# Locating an electron from the slope of its energy level

Two identical potential wells stand 5 Å apart, centred at $x=\pm2.5$ Å. In this one-dimensional mean-field model they hold four spin-paired electrons, which fill an even and an odd orbital separated by a small splitting $\Delta$. A uniform field adds the potential energy $Fx$ and mixes the two orbitals through a matrix element $F|h|$, with $|h|$ equal to half the well distance. Without the field, each orbital is shared equally between the wells. Where is the centre of the lower one at $F=3$ meV/Å? Neither panel has a position axis, but each contains the answer.

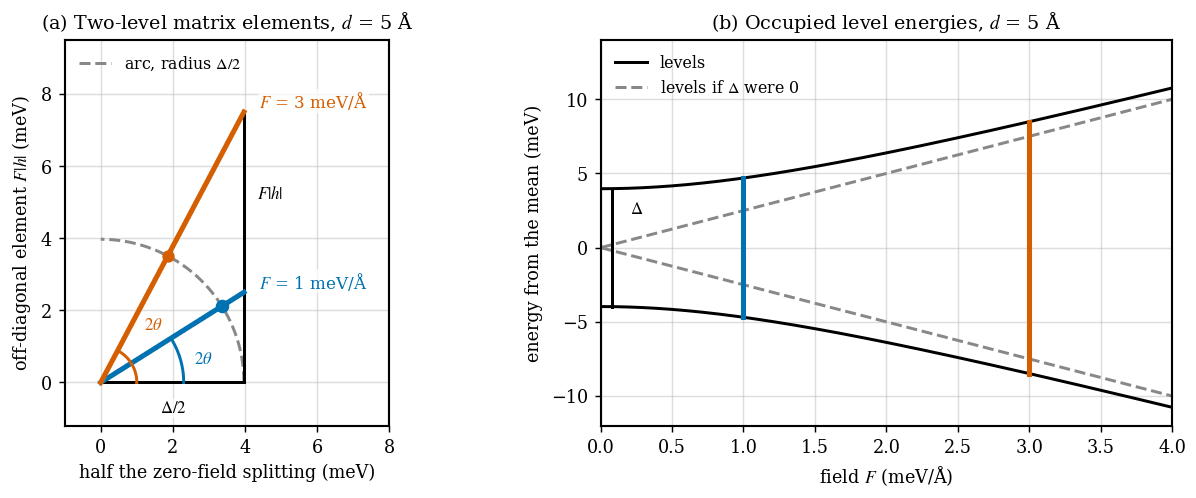

## From energies

When the field changes slightly, a level's energy changes by the mean of the added potential (the Hellmann–Feynman theorem):

$$\frac{dE}{dF}=\langle x\rangle .$$

The electrons' mean-field potential also responds, but at this separation its effect on the slope is negligible. By symmetry, the mean energy from which panel (b) is measured has no linear shift either.

So take the slope of the lower black curve around the orange bar. At $F=2$ and $F=4$ meV/Å, I read $-6.4$ and $-10.8$ meV, each to about 0.2 meV:

$$\langle x\rangle\approx\frac{-10.8+6.4}{4-2}\ \text{Å}=-2.2\ \text{Å}.$$

The two reading errors combine to 0.3 meV, which gives $\pm0.15$ Å. Replacing the tangent by this chord costs only about 0.02 Å.

The centre lies just short of the left well's centre because some of the orbital remains on the right. If $P_L$ and $P_R$ are the shares in the two wells, then $\langle x\rangle=-2.5\ \text{Å}\,(P_L-P_R)$. Hence $P_L-P_R\approx0.88\pm0.06$, and with $P_L+P_R=1$,

$$P_L\approx0.94\pm0.03 .$$

An energy slope has become a distribution of charge.

## From an angle

Panel (a) gives the same quantity without any derivative. The field rotates the even and odd orbitals into each other by an angle $\theta$, and the difference between the two wells' shares is

$$P_L-P_R=\sin2\theta .$$

The dashed arc turns this sine into a ratio of lengths. Read the height of the orange dot, divide it by the arc's radius, and multiply by 2.5 Å. That is the distance of the orbital's centre from the midpoint. With 0.1 meV of reading error on both height and radius, it is good to about 0.08 Å, roughly twice as sharp as the slope, and it should fall within the slope's range.

The agreement has a simple geometrical reason. The full orange line in (a) is the hypotenuse of a triangle with sides $\Delta/2$ and $F|h|$, and its length is half the orange bar in (b). Lengthen the vertical side a little, and the hypotenuse grows by that amount times $\sin2\theta$. The slope of the level is therefore $|h|\sin2\theta$ in magnitude. Since both panels use the same two-level matrix, the comparison tests the readings and the theorem, not the model itself.

## Four electrons together

Now look at the upper black curve. Its slope at the orange bar is opposite to that of the lower curve, so its orbital is centred at about $+2.2$ Å. Each orbital holds two electrons. The lower pair contributes $2\times(-2.2)=-4.4$ Å to the sum of electron positions, and the upper pair contributes $+4.4$ Å. The mirror symmetry of the curves makes this cancellation hold at every field drawn.

What survives is the slight polarization within each well. The self-consistent calculation gives a total dipole response of 0.162 Å²/eV, so at $F=0.003$ eV/Å the sum of all four positions shifts by only

$$0.162\times0.003\ \text{Å}\approx5\times10^{-4}\ \text{Å}.$$

Each orbital has moved almost entirely into one well, while the total charge density has hardly changed.